# Size intensivity of excitation energies

An excitation energy is size intensive if closed-shell molecules that do not interact with the excited molecule leave it unchanged. Below, this property is proved for configuration interaction with single excitations (CIS), shown to be lost in configuration interaction with single and double excitations (CISD), and proved for equation-of-motion coupled cluster with singles and doubles (EOM-CCSD).

## Premises and conventions

A chromophore $A$ is accompanied by $N$ identical spectators $i=1,\dots,N$. All interactions between fragments are set to zero, so that

$$H=H_A+\sum_{i=1}^{N}H_i .$$

The orthonormal orbitals are localised on the fragments. Each $H_X$ contains creation and annihilation operators of fragment $X$ alone, in equal numbers. The Hamiltonian therefore conserves the electron number of every fragment.

The reference $|\Phi\rangle=|\Phi_A\Phi_1\cdots\Phi_N\rangle$ is the antisymmetrised product of closed-shell Hartree–Fock determinants. Each satisfies Brillouin's theorem,

$$\langle s_X|H_X|\Phi_X\rangle=0$$

for every single excitation $s_X$ of fragment $X$.

Configurations that transfer charge between fragments have other fragment electron numbers than $|\Phi\rangle$ and do not couple to the sector in which all fragments are neutral. The derivation stays in this neutral sector. There each fragment holds an even number of electrons, so the operator strings that create the fragment states commute, and matrix elements factorise:

$$\langle u_Av_i|H_A+H_i|u'_Av'_i\rangle=\langle u_A|H_A|u'_A\rangle\langle v_i|v'_i\rangle+\langle u_A|u'_A\rangle\langle v_i|H_i|v'_i\rangle. \tag{1}$$

The excitation rank is the number of electrons promoted from orbitals occupied in $|\Phi\rangle$. In the neutral sector, the rank of a product configuration is the sum of its fragment ranks.

For exact eigenstates the energies of the fragments add. Exciting $A$ from $E_A$ to $E_A^{*}$ then costs

$$\Big(E_A^{*}+\sum_iE_i\Big)-\Big(E_A+\sum_iE_i\Big)=E_A^{*}-E_A ,$$

which is independent of $N$. This is the property that an approximate method has to reproduce.

## CIS is size intensive

CIS diagonalises $H$ among the single excitations and measures the eigenvalues from the reference energy $E^{(0)}=E_A^{(0)}+\sum_iE_i^{(0)}$, where $E_X^{(0)}=\langle\Phi_X|H_X|\Phi_X\rangle$. For two single excitations $s_A,s'_A$ on the chromophore, (1) gives

$$\langle s_A\Phi_i\cdots|H-E^{(0)}|s'_A\Phi_i\cdots\rangle=\langle s_A|H_A-E_A^{(0)}|s'_A\rangle ,$$

because the spectator energies cancel. For one single excitation on the chromophore and one on a spectator,

$$\langle s_A\Phi_i|H|\Phi_As_i\rangle=\langle s_A|H_A|\Phi_A\rangle\langle\Phi_i|s_i\rangle+\langle s_A|\Phi_A\rangle\langle\Phi_i|H_i|s_i\rangle=0 ,$$

because both overlaps vanish. The other fragments contribute products that contain the same vanishing overlaps.

The chromophore block is thus decoupled and identical to the CIS matrix of the isolated chromophore. Its eigenvalues are CIS excitation energies for every $N$.

## CISD is not size intensive

A solvable model suffices to show the failure. Energies within each fragment are measured from its reference determinant.

- **Spectator.** It has two states, $\Phi_i$ and a double excitation $D_i$, with

$$H_i=\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix},\qquad \Delta>0,\quad K\neq0 .$$

- **Chromophore.** It has three states, $\Phi_A$, a singlet single excitation $S$, and a double excitation $D_A$, with

$$H_A=\begin{pmatrix}0&0&K_A\\0&\omega_S&0\\K_A&0&2\Delta_A\end{pmatrix},\qquad \Delta_A>0,\quad 0<\omega_S<2\Delta_A .$$

The state $S$ is taken to have a different spatial symmetry from $\Phi_A$ and $D_A$, which makes its couplings to them zero. All parameters are real.

### The excited state

The configuration $|S\,\Phi_1\cdots\Phi_N\rangle$ has rank 1. Spectator correlation would mix in $|S\,D_i\cdots\rangle$, which has rank 3 and is absent from CISD. By (1), $|S\,\Phi_i\cdots\rangle$ has no coupling to $|\Phi_AD_i\cdots\rangle$, since $\langle\Phi_A|S\rangle=0$ and $\langle D_i|\Phi_i\rangle=0$. The excited state therefore has the energy $\omega_S$ and contains no spectator correlation.

### The ground state

The ground state is a combination

$$c_0|\Phi\rangle+c_A|D_A\rangle+\sum_ic_i|D_i\rangle ,$$

where fragments not named are in their reference states. With the eigenvalue written as $E=-x$, the eigenvalue equations are

$$K_Ac_A+K\sum_ic_i=-xc_0,$$

$$K_Ac_0+2\Delta_Ac_A=-xc_A,\qquad Kc_0+2\Delta c_i=-xc_i .$$

For $N\geq1$, the reference has expectation value zero and a nonzero coupling to $D_i$, so the lowest eigenvalue is negative and $x>0$. The last two equations then give

$$c_A=-\frac{K_Ac_0}{2\Delta_A+x},\qquad c_i=-\frac{Kc_0}{2\Delta+x}.$$

Here $c_0\neq0$, since otherwise all coefficients would vanish. Inserting them into the first equation and dividing by $-c_0$ yields

$$x=F_N(x),\qquad F_N(x)=\frac{K_A^2}{2\Delta_A+x}+\frac{NK^2}{2\Delta+x}. \tag{2}$$

For $x\geq0$ the function $F_N(x)-x$ decreases strictly. It is positive at $x=0$ and negative for sufficiently large $x$, so (2) has one positive root $x_N$. The CISD excitation energy is

$$\Omega_N^{\mathrm{CISD}}=\omega_S-(-x_N)=\omega_S+x_N. \tag{3}$$

At fixed $x$, $F_N(x)$ increases with $N$. Hence $F_{N+1}(x_N)>x_N$, and the root moves upward: $x_{N+1}>x_N$. Every added spectator raises the excitation energy.

### Bounds on the growth

Without spectators, (2) becomes $x^2+2\Delta_Ax-K_A^2=0$, whose nonnegative root is

$$x_0=\sqrt{\Delta_A^2+K_A^2}-\Delta_A .$$

This expression also covers $K_A=0$, where $x_0=0$. With the spectator term alone, the equation is $x^2+2\Delta x-NK^2=0$, with the nonnegative root

$$g_N=\sqrt{\Delta^2+NK^2}-\Delta. \tag{4}$$

Each fraction in $F_N$ is nonincreasing in $x$. Therefore

$$F_N(x_0+g_N)\leq\frac{K_A^2}{2\Delta_A+x_0}+\frac{NK^2}{2\Delta+g_N}=x_0+g_N .$$

Since $F_N(x)-x$ is positive below its root, $x_N\leq x_0+g_N$. In the other direction,

$$F_N(g_N)\geq\frac{NK^2}{2\Delta+g_N}=g_N ,$$

so $x_N\geq g_N$. The growth of the excitation energy relative to the isolated chromophore satisfies

$$\boxed{\,g_N-x_0\;\leq\;\Omega_N^{\mathrm{CISD}}-\Omega_0^{\mathrm{CISD}}\;\leq\;\sqrt{\Delta^2+NK^2}-\Delta\,} \tag{5}$$

The upper bound is attained for $K_A=0$, when the chromophore ground state is uncorrelated. From (4), $g_N/\sqrt N\to|K|$ as $N\to\infty$. Because $x_0$ does not depend on $N$, (5) implies that the growth divided by $\sqrt N$ has the same limit. The error is unbounded.

## EOM-CCSD is size intensive

The fragments are again general, under the premises of the first section. The coupled-cluster ground state is $e^T|\Phi\rangle$, where $T$ contains single and double excitation operators. Let $T_X$ solve the CCSD equations of the isolated fragment $X$:

$$\langle\mu_X|\bar H_X|\Phi_X\rangle=0,\qquad \bar H_X=e^{-T_X}H_Xe^{T_X}, \tag{6}$$

for all $\mu_X$ of rank 1 and 2. The CCSD energy is $E_X=\langle\Phi_X|\bar H_X|\Phi_X\rangle$.

### Additivity of the transformed Hamiltonian

Take $T=T_A+\sum_iT_i$. Each $T_X$ conserves the electron number of its fragment and contains an even number of fermion operators in every term. It therefore commutes with $T_Y$ and $H_Y$ for $Y\neq X$. The exponential factorises, and in $e^{-T}H_Xe^T$ all factors except those of $X$ cancel:

$$\bar H=e^{-T}He^T=\bar H_A+\sum_i\bar H_i. \tag{7}$$

### Block triangularity

Let $P$ project onto configurations of total rank at most 2 in the neutral sector, and let $P_A$ be the corresponding projector for the isolated chromophore. EOM-CCSD diagonalises $P\bar HP$. By (6),

$$\bar H_i|\Phi_i\rangle=E_i|\Phi_i\rangle+|q_i\rangle , \tag{8}$$

where all configurations in $|q_i\rangle$ have rank 3 or higher.

Consider any state $|r_A\Phi_1\cdots\Phi_N\rangle$ with $r_A$ in the range of $P_A$. This range contains the reference and all single and double excitations of the chromophore. Applying (7) and (8) gives

$$\bar H|r_A\Phi_1\cdots\rangle=|(\bar H_Ar_A)\Phi_1\cdots\rangle+\sum_iE_i|r_A\Phi_1\cdots\rangle+\sum_i|r_A\cdots q_i\cdots\rangle .$$

The terms in the last sum have total rank at least 3, so $P$ removes them. In the first term the spectators have rank 0, so $P$ acts as $P_A$. Consequently,

$$P\bar H|r_A\Phi_1\cdots\rangle=\Big|\Big(P_A\bar H_A+\sum_iE_i\Big)r_A\;\Phi_1\cdots\Big\rangle. \tag{9}$$

The space of chromophore excitations is mapped into itself. With this space listed first and all configurations containing a spectator excitation second,

$$P\bar HP=\begin{pmatrix}P_A\bar H_AP_A+\sum_iE_i&X\\0&Y\end{pmatrix}. \tag{10}$$

The matrix is block triangular. The block $X$ need not vanish, because (6) sets no condition on $\langle\Phi_i|\bar H_i|\mu_i\rangle$.

### The excitation energy

For $r_A=\Phi_A$, (6) and (9) give

$$P\bar H|\Phi\rangle=\Big(E_A+\sum_iE_i\Big)|\Phi\rangle .$$

Thus $T$ solves the CCSD equations of the whole system in the neutral sector. The charge-transfer projections also vanish, because $\bar H$ conserves all fragment electron numbers. The ground-state energy is additive.

Now let $r_A$ be a right eigenvector of the isolated chromophore, $P_A\bar H_Ar_A=E_A^{(k)}r_A$. By (9), $|r_A\Phi_1\cdots\rangle$ is a right eigenvector of $P\bar HP$ with eigenvalue $E_A^{(k)}+\sum_iE_i$. Subtracting the ground-state energy gives

$$\boxed{\,\Omega_k^{\mathrm{EOM}}=E_A^{(k)}-E_A\quad\text{for every }N\,} \tag{11}$$

The proof uses the zero block in (10), and this block follows from the amplitude equations (6). In CISD the untransformed $H$ takes the place of $\bar H$, and in the model the element $\langle D_i|H|\Phi\rangle=K$ connects the reference to the spectator excitations.

### The model in transformed form

For a model spectator, $T_i=t|D_i\rangle\langle\Phi_i|$ satisfies $T_i^2=0$, so $e^{\pm T_i}=1\pm T_i$. Multiplication gives

$$\bar H_i=\begin{pmatrix}Kt&K\\K+2\Delta t-Kt^2&2\Delta-Kt\end{pmatrix}.$$

The amplitude equation sets the lower-left element to zero. The root that belongs to the ground state is

$$t=\frac{\Delta-\sqrt{\Delta^2+K^2}}{K},\qquad E_i=Kt=-g_1 .$$

For the chromophore, take the pair excitation operator to annihilate $S$, so that $T_A=t_A|D_A\rangle\langle\Phi_A|$. If $K_A\neq0$, the same algebra gives $E_A=K_At_A=-x_0$, and $S$ keeps the energy $\omega_S$.

With one spectator and the basis order $\Phi_A\Phi_1,\;S\Phi_1,\;D_A\Phi_1,\;\Phi_AD_1$, the projected matrix is

$$P\bar HP=\begin{pmatrix}-x_0-g_1&0&K_A&K\\0&\omega_S-g_1&0&0\\0&0&2\Delta_A+x_0-g_1&0\\0&0&0&2\Delta+g_1-x_0\end{pmatrix}.$$

The difference of the second and first diagonal elements is $\omega_S+x_0$. The spectator energy $-g_1$ has cancelled. By (11), the same excitation energy holds for every $N$.

## Numerical illustration: CO with distant water molecules

Consider one CO molecule in a process gas that contains water vapour, with the water molecules so distant that their interactions with CO and with each other are set to zero. CO is the chromophore, and $S$ represents its lowest excited singlet state. Each water molecule is a two-state spectator.

The model parameters are assumed:

- for CO, $\omega_S=$ 8 eV, $\Delta_A=$ 15 eV and $K_A=$ 4 eV;
- for each water molecule, $\Delta=$ 20 eV and $K=$ 5 eV.

The CIS energy is $\omega_S$. The EOM-CCSD energy is $\omega_S+x_0$, with $x_0=$ 0.524 eV. The CISD energy follows from (3) and the positive root of (2). The last column is the upper bound in (5) on the growth of the CISD energy.

| $N$ | CIS (eV) | EOM-CCSD (eV) | CISD (eV) | CISD growth (eV) | Bound $g_N$ (eV) |
|---:|---:|---:|---:|---:|---:|
| 0 | 8.00 | 8.52 | 8.52 | 0 | 0 |
| 1 | 8.00 | 8.52 | 9.12 | 0.60 | 0.62 |
| 10 | 8.00 | 8.52 | 13.89 | 5.37 | 5.50 |
| 100 | 8.00 | 8.52 | 42.02 | 33.50 | 33.85 |

With 100 water molecules, the spurious CISD growth exceeds the EOM-CCSD excitation energy itself. These energies are results of the model with its assumed parameters. The CIS and EOM-CCSD columns remain constant, whereas the CISD column rises because its ground state contains spectator correlation that its excited state lacks.

$N$, the number of water molecules, runs from 0 to 10 in the plot of the three excitation energies, drawn as continuous curves although only integer $N$ has physical meaning; the fixed parameters are $\omega_S=$ 8 eV, $\Delta_A=$ 15 eV, $K_A=$ 4 eV, $\Delta=$ 20 eV and $K=$ 5 eV. The CISD and EOM-CCSD curves start at the same energy for $N=0$, but only the CISD curve rises with $N$, while the EOM-CCSD and CIS curves stay flat.

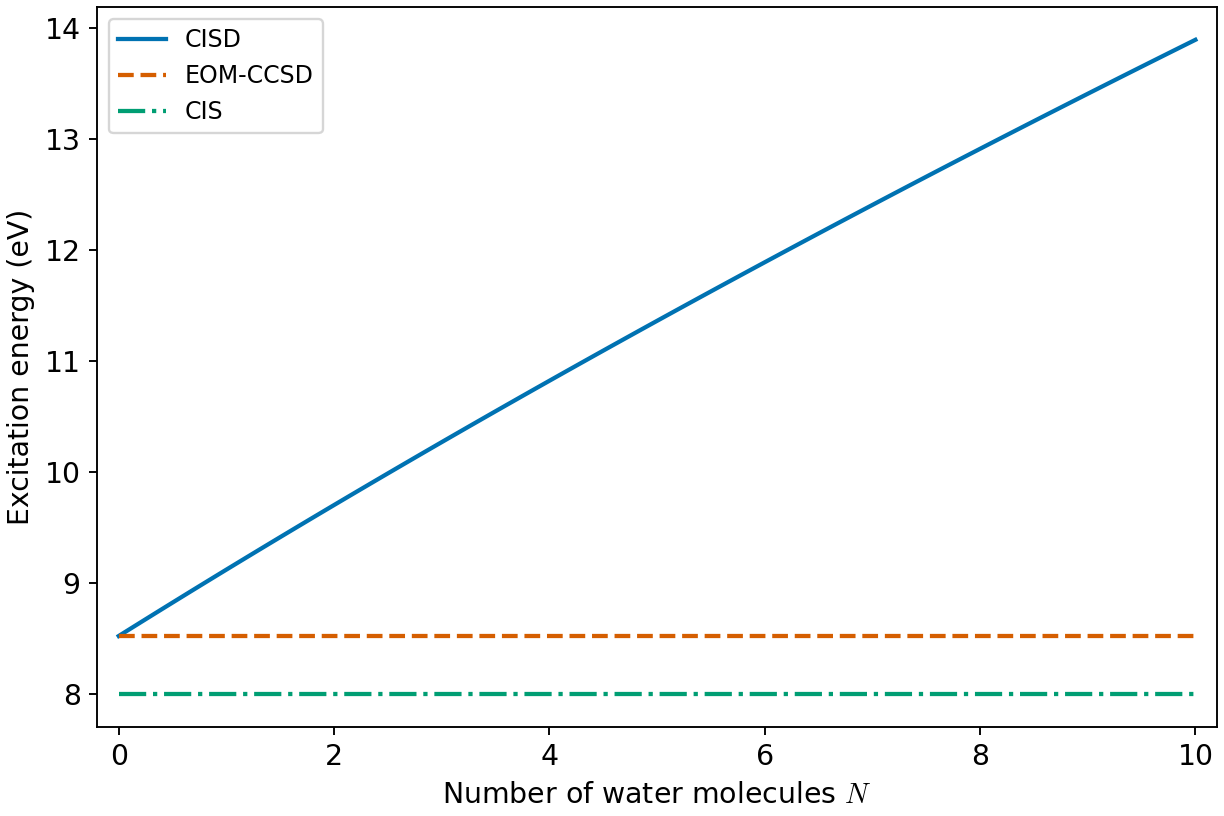

